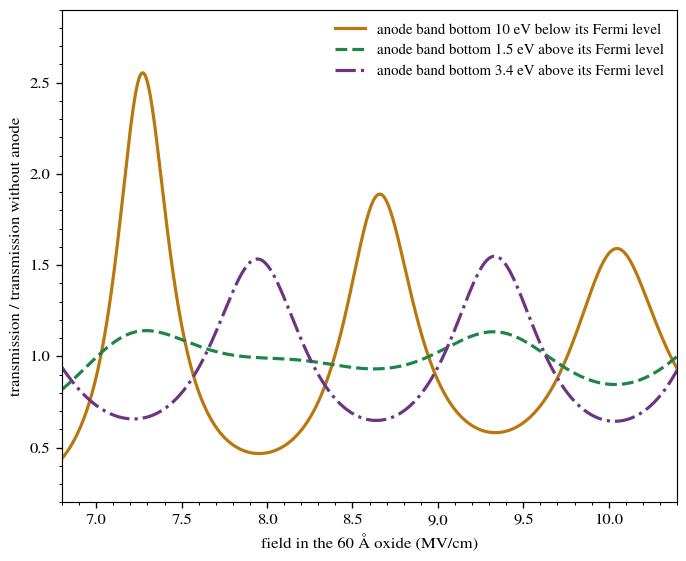

Which anode best collects electrons that have tunnelled into an oxide? The curves compare three, all modelled with free-electron mass and a flat band. Each electron starts at the cathode's Fermi level, tunnels through part of a 3.5 eV barrier and crosses the rest of the film in the oxide conduction band, where its mass is 0.4. The wave calculation assumes a uniform field and no scattering or image force. Dividing by the transmission without an anode removes the steep rise due to tunnelling and leaves the effect of reflection at the far interface.

That reflection depends on $r$, the electron's velocity just inside the anode divided by its velocity just before it. Semiclassically, the plotted ratio is

$$M=\frac{1}{\dfrac{\cos^2\theta}{r}+r\sin^2\theta},$$

where $\theta$ is the phase gathered between the barrier's exit and the anode, plus $\pi/4$. The solid curve has $r>1$ and peaks at $M=r$; the dash-dotted curve has $r<1$ and peaks at $1/r$. The reflected amplitude has opposite signs in the two cases, so one anode's peaks fall in the other's valleys.

Now trace the upper edge of the three curves together. Wherever the lead passes between solid and dash-dotted, the dashed curve holds it for a short interval. Halfway between a peak and a valley, $\cos^2\theta=\sin^2\theta=\tfrac12$ and $M=2/(r+1/r)$, which is below 1 for any mismatch, fast or slow. There, an anode that hardly reflects wins.

The dashed curve also shows where its match is best. Compare its two maxima with the peaks of the other curves: the first lines up with one family, the second with the other. Between them, $r$ must have passed through 1. Equal velocities require kinetic energies in the ratio of the masses, so for an oxide voltage $V$ in volts,

$$V-3.5=0.4\,(V-1.5),\qquad V=4.83 .$$

Across 60 Å this is a field close to 8 MV/cm, where the dashed curve is nearly level.

Does strong reflection raise the plotted ratio overall? At fixed $r$, the average of $M$ over a full period of $\theta$ is exactly 1, whatever the value of $r$. Reflection only redistributes $M$ among phases. The solid curve shows how the balance is kept: measure the width of its first complete peak at height 1, and compare it with the distance to the next peak. The gain is tall but occupies only about a third of the period; the loss is shallower and lasts longer.

For a fixed, well-chosen field, then, a mismatched anode transmits most, and the field decides whether it should be fast or slow. For a sweep over whole periods, the near-matched anode is best if the transmission should follow the smooth tunnelling rise: the dashed curve stays within 20% of 1 throughout, while the solid one swings from below 0.5 to above 2.5.